Névot–Croce and Debye–Waller roughness factors

1. Premises and conventions

Vacuum fills z > h(ρ) and a uniform medium fills z < h(ρ), where ρ = (x, y). The time factor is exp(−iωt).

P1. The wave is a scalar ψ, continuous together with its gradient, that obeys

∇²ψ + [k² − k_c² Θ(h − z)] ψ = 0.   (1)

Here k = 2π/λ and Θ is the unit step. For X-rays, with polarisation and absorption left out, k_c² = 4π r_e n_e, where r_e is the classical electron radius and n_e the electron density. For neutrons, k_c² is 4π times the coherent scattering length density. We take k_c² > 0. An infinitesimal negative imaginary part of k_c² is understood, so that integrals converge at z → −∞.

P2. The height h is a stationary Gaussian random field with mean zero and rms σ. Its correlation function C(ρ) decays over a lateral length ξ. The surface is repeated periodically with a large square cell, so lateral wave vectors q are discrete. In the limit of a large cell, the cell average ⟨…⟩ equals the ensemble average.

P3. The plane-wave expansion of the transmitted field, valid below the deepest valley, may be continued up to the surface (Rayleigh hypothesis).

Define h_q = ⟨h exp(−iq·ρ)⟩. Then h_0 = 0 and h_(−q) = h_q*, while C(ρ) = Σ |h_q|² exp(iq·ρ) and Σ |h_q|² = σ². Completing the square in the Gaussian integral gives, for any complex α,

⟨exp(iαh)⟩ = exp(−α²σ²/2).   (2)

The incident wave is exp(iκ·ρ − ik₁z). For a glancing angle θ, the vector κ points along x with length k cos θ, and k₁ = k sin θ. A wave with lateral vector κ + q has the normal wave numbers

p₁ = √(k² − |κ + q|²) in vacuum,   p₂ = √(p₁² − k_c²) in the medium.   (3)

Each root is taken on the positive real or the positive imaginary axis. At q = 0 they equal k₁ and k₂. Put

k₊ = k₁ + k₂,   k₋ = k₁ − k₂.

By (3), k₊k₋ = (p₁ + p₂)(p₁ − p₂) = k_c². The critical angle θ_c is defined by k₁ = k_c; there the momentum transfer 2k₁ equals q_c = 2k_c. For k₁ < k_c, k₂ is imaginary and |k₊| = |k₋| = k_c.

For h = 0, continuity gives 1 + r = t and k₁(1 − r) = k₂t. The solutions are the Fresnel amplitudes

r_F = k₋/k₊,   t_F = 2k₁/k₊.   (4)

2. Equations for the amplitudes

Write ψ = exp(iκ·ρ) φ with φ = Σ u_q(z) exp(iq·ρ). Let δ(q,q′) be the Kronecker symbol. Above the highest peak,

u_q = δ(q,0) exp(−ik₁z) + R_q exp(ip₁z).

In the medium, by P3,

φ = Σ T_q′ exp(iq′·ρ − ip₂′z),   (5)

where p₂′ is p₂ taken at q′. The specular amplitudes are r = R_0 and t = T_0, referred to the mean plane z = 0. The waves with q ≠ 0 are the diffuse waves.

Projecting (1) on exp(iq·ρ) gives

d²u_q/dz² + p₁²u_q = f_q(z),   f_q = k_c² ⟨exp(−iq·ρ) Θ(h − z) φ⟩.

The outgoing Green function of the left side is exp(ip₁|z − z′|)/(2ip₁). Hence

u_q(z) = δ(q,0) exp(−ik₁z) + [1/(2ip₁)] ∫ exp(ip₁|z − z′|) f_q(z′) dz′.   (6)

The step function confines z′ to the medium, so (5) may be inserted in f_q. The z′ integral then runs over exponentials from −∞ to h. Its upper limit produces the kernel

M(q,q′; α) = ⟨exp[i(q′ − q)·ρ] exp(iαh)⟩/α.   (7)

Take z above the highest peak. Then |z − z′| = z − z′, and the integrand varies as exp[−i(p₁ + p₂′)z′]. The coefficient of exp(ip₁z) is

R_q = −[k_c²/(2p₁)] Σ M(q,q′; −p₁ − p₂′) T_q′,   (8)

with the sum over q′.

Take z below the deepest valley, and split the integral at z′ = z. The two limits at z′ = z give terms free of h, for which the cell average selects q′ = q. They add up to

[k_c²/(2p₁)] [1/(p₁ + p₂) + 1/(p₁ − p₂)] T_q exp(−ip₂z) = T_q exp(−ip₂z).

By (5) this is already the whole of u_q. The limit z′ = h gives

−[k_c²/(2p₁)] Σ M(q,q′; p₁ − p₂′) T_q′ exp(−ip₁z),

which must therefore cancel the incident wave. Since 2k₁/k_c² = t_F/k₋, the condition reads

Σ M(q,q′; p₁ − p₂′) T_q′ = (t_F/k₋) δ(q,0).   (9)

Equation (9) fixes the transmitted waves, and (8) then gives the reflected ones. For h = 0 they return (4).

A second form of the kernel follows by writing exp(iαh) as 1 + iα ∫₀ʰ exp(iαz) dz:

M(q,q′; α) = δ(q,q′)/α + i ⟨exp[i(q′ − q)·ρ] ∫₀ʰ exp(iαz) dz⟩.   (10)

The elements with q ≠ q′ are thus regular at α = 0.

3. Short correlation length

Premise S. The diffuse waves do not act back on the specular waves: the terms with q′ ≠ 0 are dropped from (8) and (9) at q = 0. Section 7 shows that, through order σ², this is the limit of short ξ.

Equation (9) reduces to t ⟨exp(ik₋h)⟩ = t_F. Equation (8) reduces to

r = [k₋/(2k₁)] t ⟨exp(−ik₊h)⟩.

By (4), k₋t_F/(2k₁) = r_F. Eliminating t gives

r = r_F ⟨exp(−ik₊h)⟩/⟨exp(ik₋h)⟩.

Apply (2) and use k₊² − k₋² = 4k₁k₂:

r = r_F exp(−2k₁k₂σ²),   t = t_F exp[+(k₁ − k₂)²σ²/2].   (11)

These are the Névot–Croce factors. The exponent of t has a plus sign because the Gaussian average stands in the denominator. Below the critical angle k₂ is imaginary, so the factor on r is a pure phase and |r| = 1.

4. Long correlation length

Premise L. For every q that the field carries, |pⱼ − kⱼ| is small against |kⱼ| and against 1/σ, for j = 1, 2. This describes a surface that varies slowly enough for the field to contain small q alone.

In the first term of (10), α is either k_c²/(p₁ + p₂) or −(p₁ + p₂). The first condition lets us replace pⱼ by kⱼ there and in the prefactor of (8). In the second term α enters through exp(iαz), with |z| of order σ. The second condition permits the same replacement there.

The sums over q′ now assemble the local amplitude τ(ρ) = Σ T_q′ exp(iq′·ρ). Equation (9) becomes

⟨exp(−iq·ρ) τ exp(ik₋h)⟩ = t_F δ(q,0).

A function with these Fourier coefficients is the constant t_F. Hence

τ = t_F exp(−ik₋h),   t = ⟨τ⟩.

Equation (8) at q = 0 becomes

r = [k₋/(2k₁)] ⟨τ exp(−ik₊h)⟩ = r_F ⟨exp(−2ik₁h)⟩,

because k₊ + k₋ = 2k₁. Each patch thus acts as a flat surface displaced by h, and the specular wave is the average of the displaced amplitudes. Apply (2):

r = r_F exp(−2k₁²σ²),   t = t_F exp[−(k₁ − k₂)²σ²/2].   (12)

These are the Debye–Waller factors. Below the critical angle they give |r|² = exp(−4k₁²σ²), which is less than 1.

Divide |r|² from (11) by |r|² from (12). The ratio is exp[4k₁(k₁ − Re k₂)σ²]. Below the critical angle its exponent is 4k₁²σ². Above it the exponent is 4k_c²σ²k₁/k₊, which falls from 4k_c²σ² towards 2k_c²σ². The ratio is therefore largest at the critical angle.

5. Any correlation length, to second order

Drop S and L and assume instead:

P4. |p₁|σ and |p₂|σ are small against 1, at q = 0 and over the spectrum of the roughness.

Expand (7) in powers of h:

M(q,q′; α) = δ(q,q′)/α + i h_(q−q′) − (α/2) ⟨h² exp[i(q′ − q)·ρ]⟩ + …

For q ≠ 0 the amplitude T_q starts at first order. At that order (9) contains the terms q′ = q and q′ = 0:

T_q/(p₁ − p₂) + i h_q t_F = 0.

The same two terms in (8) give

R_q = [k_c²/(2p₁)] [T_q/(p₁ + p₂) − i h_q t_F].

Solving the first equation and inserting it in the second,

T_q = R_q = −i (p₁ − p₂) t_F h_q.   (13)

These waves enter the equations for q = 0 through the second-order sum

Σ i h_(−q) T_q = t_F σ² D,   D = Σ |h_q|² (p₁ − p₂)/σ².   (14)

So D is the mean of p₁ − p₂ over the roughness spectrum. Through second order, (9) and (8) at q = 0 read

t (1/k₋ − k₋σ²/2) + t_F σ² D = t_F/k₋,

r = [k_c²/(2k₁)] [t (1/k₊ − k₊σ²/2) − t_F σ² D].

The first equation gives

t = t_F [1 + k₋²σ²/2 − k₋σ²D].   (15)

Insert this in the second:

r = r_F [1 + (k₋² − k₊²)σ²/2 − (k₋ + k₊)σ²D] = r_F [1 − 2k₁σ²(k₂ + D)].   (16)

Introduce the complex weight w = D/k₋. Then

r/r_F = 1 − 2k₁σ² [(1 − w)k₂ + w k₁],

t/t_F = 1 + (1 − 2w)(k₁ − k₂)²σ²/2.   (17)

The value w = 0 reproduces (11) through order σ², and w = 1 reproduces (12). The term that S drops is the sum (14). The replacement made under L sets D = k₋. One number thus controls the passage between the limits for both amplitudes.

6. Flux balance

A plane wave of amplitude A and normal wave number p carries a normal flux proportional to |A|² Re p. The flux missing from the specular waves is

Φ = k₁(1 − |r|²) − |t|² Re k₂.

For real k₂, insert (15) and (16), and use 2k₁r_F = k₋t_F. The zeroth order cancels and leaves

Φ = t_F²σ² [k₋²(k₂ + Re D) − k₂k₋² + 2k₂k₋ Re D] = t_F²σ²k_c² Re D,

since k₋(k₋ + 2k₂) = k_c². For imaginary k₂, (16) gives Φ = 4k₁²σ² Re D, and |t_F|² = 4k₁²/k_c². In both cases

Φ = |t_F|² k_c² σ² Re D.   (18)

By (13) the diffuse waves carry the flux

|t_F|² Σ |h_q|² |p₁ − p₂|² Re(p₁ + p₂).

Now |p₁ − p₂|²(p₁ + p₂) = k_c²(p₁ − p₂)*, so this sum equals (18). Flux is conserved through order σ².

At this order the Névot–Croce limit, D = 0, has no diffuse flux: what the reflected beam loses, the transmitted beam gains. In the Debye–Waller limit, D = k₋, the specular waves lose flux to the diffuse waves.

7. The crossover

P5. The incidence is grazing, θ ≪ 1, and kξ ≫ 1.

By (3), pⱼ² = kⱼ² − 2κq_x − q². For q of order 1/ξ, the last term is smaller than the middle one by a factor of order kξ. Also κ ≈ k. Hence

pⱼ² = kⱼ² − 2k q_x.   (19)

A lateral wave number 1/ξ therefore shifts the squared normal wave numbers by

b = 2k/ξ.

Since (19) is free of q_y, the sum over q_y in (14) can be done first. In the limit of a large cell,

D = ∫ S(q_x) g(q_x) dq_x,

g(q_x) = √(k₁² − 2kq_x) − √(k₂² − 2kq_x),

S(q_x) = [1/(2πσ²)] ∫ C(x, 0) exp(−iq_x x) dx.

P6. The correlation function is C = σ²(1 + |ρ|/ξ) exp(−|ρ|/ξ). This fixes the meaning of ξ, and gives the finite rms slope σ/ξ along x.

The Fourier integral yields

S(q_x) = (2ξ/π)/(1 + q_x²ξ²)².

In the lower half of the complex q_x plane both radicands in g have a positive imaginary part. With principal roots, g is analytic there and vanishes at infinity. On the real axis it takes the values prescribed below (3). Close the contour in the lower half plane, around the double pole of S at q_x = −i/ξ. The residue theorem gives

D = g + (i/ξ) dg/dq_x, taken at q_x = −i/ξ.

Define Pⱼ = √(kⱼ² + ib), in the first quadrant. At the pole, g = P₁ − P₂ and dg/dq_x = k(P₁ − P₂)/(P₁P₂). So

D = (P₁ − P₂) [1 + ib/(2P₁P₂)].   (20)

Since P₁² − P₂² = k_c² = k₊k₋,

w = [k₊/(P₁ + P₂)] [1 + ib/(2P₁P₂)].   (21)

Large b. Both k₁ and |k₂| are at most |k₊|. For b ≫ |k₊|² we therefore have P₁ ≈ P₂ ≈ √(ib), and

w ≈ (3/4) k₊/√(ib).   (22)

The weight vanishes as √ξ. The cause is that p₁ − p₂ = k_c²/(p₁ + p₂) is small for waves with large normal wave numbers, so the amplitudes (13) are weak. This is premise S.

Small b. We have |Pⱼ| ≥ √b and |Pⱼ| ≥ |kⱼ|. Both Pⱼ and kⱼ lie in the closed first quadrant, so

|Pⱼ − kⱼ| = b/|Pⱼ + kⱼ| ≤ √b.

The larger of k₁ and |k₂| is at least |k₊|/2, so |P₁P₂| ≥ √b |k₊|/2. For b ≪ |k₊|², each factor in (21) thus differs from 1 by at most a term of order √b/|k₊|, and w → 1.

Both limits are governed by b/|k₊|² = 2ξ_c/ξ, with the crossover length

ξ_c = k/|k₁ + k₂|².   (23)

At and below the critical angle,

ξ_c = k/k_c² = 4k/q_c².

Above it ξ_c shrinks, and for k₁ ≫ k_c it tends to k/(4k₁²).

At ξ = ξ_c, (21) gives |w| = 0.51 for k₁ = k_c. For k₁ ≫ k_c it reduces to w = (1 + 3iβ/2)/(1 + iβ)^(3/2), with β = b/k₁². There ξ = ξ_c means β = 8, and |w| = 0.53. In both cases |w| is about 1/2 at the length (23).

Result. Under P1 to P6 and through order σ², the weight w in (17) tends to its Névot–Croce value 0 for ξ ≪ ξ_c, and to its Debye–Waller value 1 for ξ ≫ ξ_c. In these variables P4 requires |k₊|σ ≪ 1 and ξ ≫ 2kσ². Beyond order σ², the exponentials (11) and (12) rest on S and L respectively.

The weight w measures the distance from either limit in units of the gap between them. By (17), the relative error of the exponent of r is |w k₋/k₂| for (11) and |(1 − w)k₋/k₁| for (12).

8. Illustration: a wavy float-glass surface

Model the glass as a uniform medium with an assumed electron density of 750 nm⁻³. Give its surface a waviness of the form P6, with an assumed rms height σ = 0.5 nm and an assumed correlation length ξ = 2 µm. For comparison take also the assumed lengths 0.2 µm and 20 µm. The X-ray wavelength is 0.15 nm. All results below are those of this model.

The wave numbers are k = 41.9 nm⁻¹ and k_c = 0.163 nm⁻¹. The critical angle is 0.223°, and k/k_c² = 1.58 µm. The micrometre waviness thus lies in the crossover region at and below the critical angle.

Take k₁ = 0.8 k_c, which is θ = 0.178°. Here |r_F| = 1. By (16), the fractional loss of specular intensity through order σ² is

Λ = 1 − |r/r_F|² = 4k₁σ² Re(k₂ + D).

With D from (20) and w from (21):

Case | ξ/ξ_c | modulus of w | Λ in %
Névot–Croce | → 0 | 0 | 0
ξ = 0.2 µm | 0.127 | 0.189 | 0.286
ξ = 2 µm | 1.27 | 0.579 | 0.927
ξ = 20 µm | 12.7 | 0.983 | 1.68
Debye–Waller | → ∞ | 1 | 1.70

For ξ = 2 µm the loss is 0.55 of the Debye–Waller value, whereas the Névot–Croce factor gives no loss. By Section 6 the missing flux is carried by the diffuse waves.

Now raise the angle to k₁ = 2 k_c, which is θ = 0.446°, and keep ξ = 2 µm. The crossover length falls to 0.113 µm, and |1 − w| = 0.067. The loss is 10.7 %. The two limits, also through order σ², give 9.20 % (Névot–Croce) and 10.6 % (Debye–Waller).

Over all these cases the parameters of P4 are at most |k₊|²σ² = 0.092 and bσ² = 0.10, and kξ is at least 8400, as P5 requires.

The loss of the same model surface thus lies between the two limits at k₁ = 0.8 k_c, and close to the Debye–Waller limit at k₁ = 2 k_c.

The loss passes from one limit to the other around the crossover length, which is 1.58 µm at k₁ = 0.8 k_c but only 0.113 µm at k₁ = 2 k_c. The curves show Λ through order σ², with D from (20), divided by its Debye–Waller value Λ_DW = 4k₁²σ², as ξ is varied for the model glass at λ = 0.15 nm. Below the critical angle the Névot–Croce limit is zero and the choice of factor decides the whole loss, whereas at the larger angle that limit is already 0.87 of Λ_DW.

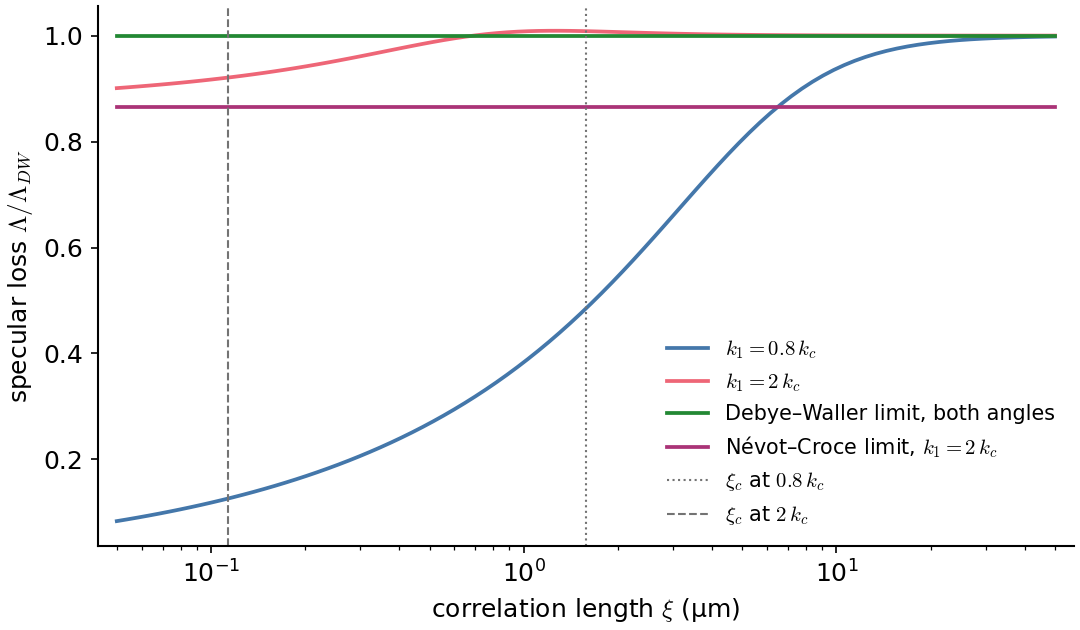

